A long line of elliptical section, with semi-axes $a$ and $b$ and isotropic misfit $e$, elastically matched to an infinite medium, carries the uniform stresses

$$\sigma_a=-S\alpha,\qquad \sigma_b=-S\beta,\qquad \sigma_\ell=-S,\qquad S=\frac{Ee}{1-\nu}. \tag{1}$$

Here $\alpha=a/(a+b)$, $\beta=b/(a+b)$, $E$ is Young's modulus and $\nu$ is Poisson's ratio. The comments below drop the premise of elastic matching and keep the others.

**Beside "long" and "misfit": the premises that stay.**

The line, called the wire (subscript $w$), occupies $x^2/a^2+y^2/b^2\le1$ with $a\ge b$. The host (subscript $h$) fills the rest of space. Both are isotropic and linearly elastic, with $E>0$ and $0<\nu<1/2$, and the theory is that of small strains. The shear modulus is $\mu=E/[2(1+\nu)]$ and Lamé's constant is $\lambda=2\mu\nu/(1-2\nu)$.

Tension is positive, and $\sigma_a$, $\sigma_b$, $\sigma_\ell$ are the normal stresses in the wire along $x$, $y$ and the axis. The misfit $e$ is the strain that the wire would take up in each direction if cut free, measured from the unstressed host. "Long" means plane strain: no field depends on the axial coordinate, and the total axial strain is zero. Displacement and traction are continuous at the interface, and the stress vanishes far away. By Kirchhoff's uniqueness theorem, an equilibrium field that meets these conditions is the solution, up to a rigid motion.

**Beside "uniform": the matched solution.**

Let $\chi$ be 1 in the wire and 0 outside. With one set of constants, Hooke's law for the displacement $\mathbf u$ and total strain $\varepsilon_{ij}$ reads

$$\sigma_{ij}=\lambda(\nabla\cdot\mathbf u)\,\delta_{ij}+2\mu\varepsilon_{ij}-(3\lambda+2\mu)\,e\chi\,\delta_{ij}.$$

For $\mathbf u=\nabla\Phi$, equilibrium becomes $\nabla[(\lambda+2\mu)\nabla^2\Phi-(3\lambda+2\mu)e\chi]=0$. It is satisfied by

$$\nabla^2\Phi=k\chi,\qquad k=\frac{1+\nu}{1-\nu}\,e,\qquad\text{and then}\quad \sigma_{ij}=2\mu(\varepsilon_{ij}-k\chi\,\delta_{ij}). \tag{2}$$

The host is the image of $|\zeta|>1$ under the conformal map

$$Z=x+iy=\frac{a+b}{2}\left(\zeta+\frac m\zeta\right),\qquad m=\alpha-\beta,$$

and $\zeta=e^{i\theta}$ gives the interface, $x=a\cos\theta$, $y=b\sin\theta$. Consider the field

$$u_x=k\beta x,\quad u_y=k\alpha y\quad\text{(wire)},\qquad u_x-iu_y=\frac{kab}{a+b}\,\frac1\zeta\quad\text{(host)}. \tag{3}$$

Inside, it has divergence $k$ and no curl. Outside, $u_x-iu_y$ is analytic in $Z$, so divergence and curl both vanish. The two expressions agree on the interface, so the field solves (2). Its interior strains are $k\beta$, $k\alpha$ and 0, and with $2\mu k=S$ the stresses are those of (1).

**Beside "elastically matched": the step that needs it.**

In forming the equilibrium equation, $\lambda$ and $\mu$ were taken through a derivative that acts across the interface. To see what this requires, give the two solids different constants and try (3) again, with $k$ computed from $\nu_w$.

The field is still continuous and still in equilibrium within each solid. The host has no dilatation, so its stress is $2\mu_h\varepsilon_{ij}$ and $\lambda_h$ drops out. On a surface element with outward normal $\mathbf n$, the traction on the wire's side is $-2\mu_wk\,(\alpha n_x,\beta n_y)$. The traction on the host's side is proportional to $\mu_h$ and balances this when the moduli are equal, so it is $-2\mu_hk\,(\alpha n_x,\beta n_y)$. The trial field leaves the imbalance

$$\mathbf t_h-\mathbf t_w=2(\mu_w-\mu_h)\,k\,(\alpha n_x,\ \beta n_y). \tag{4}$$

The premise that (1) needs is therefore equality of the shear moduli. If $\mu_w=\mu_h$, then (1) holds for any Poisson's ratio of the host, with $S$ equal to the wire's own value

$$S_w=\frac{E_we}{1-\nu_w}.$$

The departure from matching is measured by $g=\mu_w/\mu_h$, or by $\delta=g-1$.

**Beside "medium": how the host yields to a uniformly stressed wire.**

Suppose that the wire carries uniform stresses $\sigma_a$ and $\sigma_b$, as yet unknown, and no shear in the $x,y$ axes. Its Airy function is $U=(\sigma_bx^2+\sigma_ay^2)/2$. Continuity of traction is continuity of $f=\partial_xU+i\,\partial_yU$, up to a constant that can be set to zero. On the interface, therefore,

$$f=\sigma_bx+i\sigma_ay=Be^{i\theta}+Ae^{-i\theta},\qquad A=\frac{a\sigma_b-b\sigma_a}{2},\quad B=\frac{a\sigma_b+b\sigma_a}{2}.$$

In the host, the Kolosov–Muskhelishvili formulas for plane strain express $f$ and the displacement through two analytic functions, with a prime for $d/dZ$:

$$f=\varphi+Z\,\overline{\varphi'}+\overline{\psi},\qquad 2\mu_h(u_x+iu_y)=4(1-\nu_h)\,\varphi-f.$$

Take

$$\varphi=\frac A\zeta,\qquad \psi=\frac B\zeta+\frac{A\,(1+m\zeta^2)}{\zeta\,(\zeta^2-m)}.$$

Both are analytic for $|\zeta|>1$ and vanish at infinity. On the unit circle the conjugate of the second term of $\psi$ cancels $Z\overline{\varphi'}$, which leaves the required $f$. The interface displacement then follows from $2\mu_h(u_x+iu_y)=4(1-\nu_h)Ae^{-i\theta}-f$. Its real part is proportional to $\cos\theta$ and its imaginary part to $\sin\theta$. Hence $u_x=\varepsilon_ax$ and $u_y=\varepsilon_by$ on the interface, with

$$\begin{aligned}2\mu_h\varepsilon_a&=(1-2\nu_h)\,\sigma_b-2(1-\nu_h)\frac ba\,\sigma_a,\\ 2\mu_h\varepsilon_b&=(1-2\nu_h)\,\sigma_a-2(1-\nu_h)\frac ab\,\sigma_b.\end{aligned} \tag{5}$$

The cavity deforms just as the outline of a uniformly strained wire does. A uniform interior stress can thus satisfy both interface conditions when the moduli differ.

**Beside "uniform" again: the solution for unequal moduli.**

With zero total axial strain, Hooke's law in the wire gives

$$\sigma_\ell=\nu_w(\sigma_a+\sigma_b)-E_we,\qquad 2\mu_w\varepsilon_a=(1-\nu_w)\sigma_a-\nu_w\sigma_b+E_we, \tag{6}$$

and a like equation with $a$ and $b$ exchanged. Equate these strains to those of (5), and write

$$P=1-\nu_w,\qquad Q=\nu_w+g(1-2\nu_h),\qquad H=2g(1-\nu_h).$$

The result is the pair

$$\left(P+H\frac ba\right)\sigma_a-Q\sigma_b=-E_we,\qquad -Q\sigma_a+\left(P+H\frac ab\right)\sigma_b=-E_we. \tag{7}$$

Its determinant is $D=P^2+H^2-Q^2+PH\,(a/b+b/a)$. Since $a/b+b/a\ge2$,

$$D\ge(P+H)^2-Q^2=(1-2\nu_w+g)\,[1+g(3-4\nu_h)]>0.$$

The pair therefore has a solution for every $g>0$:

$$\sigma_a=-E_we\,\frac{P+Q+Ha/b}{D},\qquad \sigma_b=-E_we\,\frac{P+Q+Hb/a}{D}. \tag{8}$$

Together with $\sigma_\ell$ from (6), this will be called the full solution. The stress remains uniform. The proportion $\sigma_a:\sigma_b=a:b$ of (1) is lost for $g\ne1$ unless the section is circular, because (8) gives $a\sigma_b-b\sigma_a=E_we\,(a-b)(g-1)/D$.

**Beside the three stresses: the first correction.**

Hold the wire's constants and $\nu_h$ fixed, and expand about $g=1$:

$$\sigma_a=-S_w\alpha+\delta\,s_a,\qquad\sigma_b=-S_w\beta+\delta\,s_b,\qquad\sigma_\ell=-S_w+\delta\,s_\ell,$$

each with a remainder of order $\delta^2$. In (7), $g$ multiplies the right-hand sides of (5), which at zeroth order equal $S_w\beta$ and $S_w\alpha$. At $g=1$ one has $H=H_0=2(1-\nu_h)$ and $Q=H_0-P$. The terms linear in $\delta$ are then

$$\begin{aligned}\left(P+H_0\frac\beta\alpha\right)s_a-(H_0-P)\,s_b&=S_w\beta,\\ -(H_0-P)\,s_a+\left(P+H_0\frac\alpha\beta\right)s_b&=S_w\alpha.\end{aligned}$$

The determinant reduces to $PH_0/(\alpha\beta)$. Solving, and using $s_\ell=\nu_w(s_a+s_b)$ from (6), gives

$$\begin{aligned}s_a&=S_w\alpha\beta\left[\frac{2\alpha}{1-\nu_w}-\frac{\alpha-\beta}{2(1-\nu_h)}\right],\\ s_b&=S_w\alpha\beta\left[\frac{2\beta}{1-\nu_w}+\frac{\alpha-\beta}{2(1-\nu_h)}\right],\\ s_\ell&=S_w\alpha\beta\,\frac{2\nu_w}{1-\nu_w}.\end{aligned} \tag{9}$$

All three carry the factor $\alpha\beta$, which vanishes for a flat ribbon, $b/a\to0$. In that limit the full solution gives $\sigma_a=\sigma_\ell=-S_w$ and $\sigma_b=0$ at any fixed $g$, so the host's moduli drop out.

**Beside the correction: a check by energy.**

The elastic energy per unit length is $W=\tfrac12\int\sigma_{ij}(\varepsilon_{ij}-e\chi\delta_{ij})\,dx\,dy$. The part containing $\varepsilon_{ij}$ vanishes on integration by parts, because the stress is in equilibrium and falls as $|Z|^{-2}$ while the displacement falls as $|Z|^{-1}$. Thus $W=-\tfrac12\pi ab\,e\,(\sigma_a+\sigma_b+\sigma_\ell)$, and (9) gives

$$W=\pi ab\,S_we\left[1-\delta\,\alpha\beta\,\frac{1+\nu_w}{1-\nu_w}\right]+O(\delta^2). \tag{10}$$

The same term follows without (9). The energy is stationary with respect to the displacement, so its first-order change can be evaluated with the unperturbed field (3). The host's share of that energy is the work done on it at the interface, $-\tfrac12\pi ab\,(\sigma_a\varepsilon_a+\sigma_b\varepsilon_b)=\pi ab\,S_wk\alpha\beta$. At fixed displacement this share is proportional to $\mu_h=\mu_w/(1+\delta)$. It therefore changes by $-\delta$ times itself, in agreement with (10).

At fixed area, the matched energy is independent of the aspect ratio. The correction removes this independence: since $\alpha\beta$ is largest for $a=b$, the circle has to first order the highest energy when the wire is the softer solid, and the lowest when it is the stiffer.

**Beside $E$: which average belongs in the formula.**

From here on let both solids have the same Poisson's ratio $\nu$, so that $g=E_w/E_h$. Equations (9) then say that each stress of (1), evaluated with $S_w$, is multiplied by $1-q_i\delta$, where

$$q_a=\frac{\beta(1+2\alpha)}{2(1-\nu)},\qquad q_b=\frac{\alpha(1+2\beta)}{2(1-\nu)},\qquad q_\ell=\frac{2\nu\alpha\beta}{1-\nu}. \tag{11}$$

To first order, $E_w(1-q_i\delta)=(1-q_i)E_w+q_iE_h$. Each $q_i$ is thus the weight with which the host's modulus enters that component.

Let "averaged moduli" mean the use of $\bar E=(E_w+E_h)/2$ in (1), and call the resulting stresses $\bar\sigma_i$. With the contrast $\eta=(E_w-E_h)/(E_w+E_h)$, one has $E_w=\bar E(1+\eta)$ and $\delta=2\eta+O(\eta^2)$. The first correction to the averaged result is

$$\boxed{\ \sigma_i=\bar\sigma_i\left[1+(1-2q_i)\,\eta\right]+O(\eta^2)\ } \tag{12}$$

Averaging removes the linear error of a component when its weight is $1/2$. But $\alpha\beta\le1/4$ gives $q_\ell<1/2$, and $\alpha(1+2\beta)=1+\beta(\alpha-\beta)\ge1$ gives $q_b>1/2$. The relative corrections to $\sigma_\ell$ and $\sigma_b$ consequently have opposite signs for every aspect ratio, and no single choice of $E$ in (1) makes both correct to first order. The remaining weight $q_a$ passes through $1/2$ where $2\alpha^2-\alpha-\nu=0$, that is, at $\alpha=(1+\sqrt{1+8\nu})/4$.

**Beside "InAs wire in GaAs": the size of the correction.**

The wire and its host are represented by a model pair of isotropic semiconductors. Its assumed parameters are $E_w$ = 80 GPa, $E_h$ = 120 GPa, $\nu$ = 0.3 and $e$ = 0.07. The numbers that follow belong to this model and are not properties of the two compounds.

The mean modulus is 100 GPa, the corresponding $S$ is 10 GPa, and $\eta$ = -0.20. For a section with $a$ = 20 nm and $b$ = 5 nm, the weights are $q_a$ = 0.371, $q_b$ = 0.800 and $q_\ell$ = 0.137.

| Stress in GPa | Averaged moduli, (1) | First correction included, (12) | Full solution, (6) and (8) |
|---|---|---|---|
| $\sigma_a$ | -8.00 | -7.59 | -7.34 |
| $\sigma_b$ | -2.00 | -2.24 | -2.20 |
| $\sigma_\ell$ | -10.00 | -8.55 | -8.46 |

For this section, averaging overstates the compression along the axis and along $a$, and understates it along $b$. The first correction removes more than half of the error in each component.

The relative correction $\sigma_i/\bar\sigma_i-1$ is independent of $e$ and of the absolute size of the section. The next table gives it in percent, first from (12) and then, in parentheses, from the full solution.

| $a/b$ | $\sigma_a$ | $\sigma_b$ | $\sigma_\ell$ |
|---|---|---|---|
| 1 | 8.6 (5.0) | 8.6 (5.0) | -11.4 (-12.5) |
| 2 | 2.2 (-1.5) | 11.7 (8.9) | -12.4 (-13.4) |
| 4 | -5.1 (-8.3) | 12.0 (10.0) | -14.5 (-15.4) |
| 10 | -12.7 (-14.5) | 10.7 (9.7) | -17.2 (-17.7) |

In the ribbon limit the corrections to $\sigma_a$ and $\sigma_\ell$ both tend to $\eta$. At equal area, the model's circular wire stores 20.3 percent more energy than the ribbon according to the full solution, and 15.5 percent more according to (10). With averaged moduli the two energies are equal.

**Beside $O(\eta^2)$: what the first correction leaves.**

For the circle, (8) reduces to $\sigma_a=\sigma_b=-E_we/(1-2\nu+g)$, so that

$$\frac{\sigma_a}{\bar\sigma_a}=\frac{1-\eta^2}{1+\nu\eta/(1-\nu)}.$$

The denominator supplies the linear term of (12), while the numerator contributes at second order. For every entry of the second table, the full solution differs from (12) by less than $\eta^2$, which is 4.0 percentage points.

This remainder can exceed the linear term near the shape at which $q_a=1/2$, which in the model is $a/b$ = 2.46. At $a/b=2$ it does so and reverses the sign of the correction to $\sigma_a$. For the axial stress, the linear term accounts for the full correction to within a tenth of that correction at each tabulated shape.

What the first correction (12) leaves appears as the gap between its curves and those of the full solution when $\sigma_i/\bar\sigma_i-1$ is plotted against $a/b$, here for $\eta$ = -0.20 and $\nu$ = 0.3. The corrections to $\sigma_b$ and $\sigma_\ell$ keep opposite signs at every shape, while that to $\sigma_a$ changes sign, at $a/b$ = 2.46 according to (12) and at a rounder section according to the full solution. The gaps close as the section flattens into a ribbon, where the corrections to $\sigma_a$ and $\sigma_\ell$ both approach $\eta$.

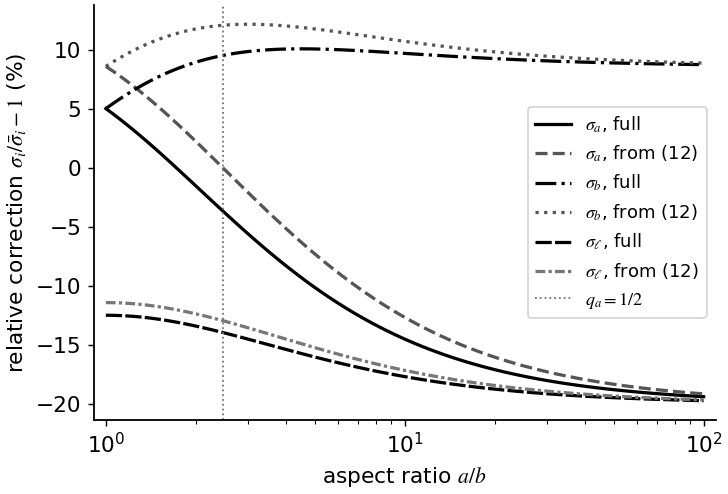

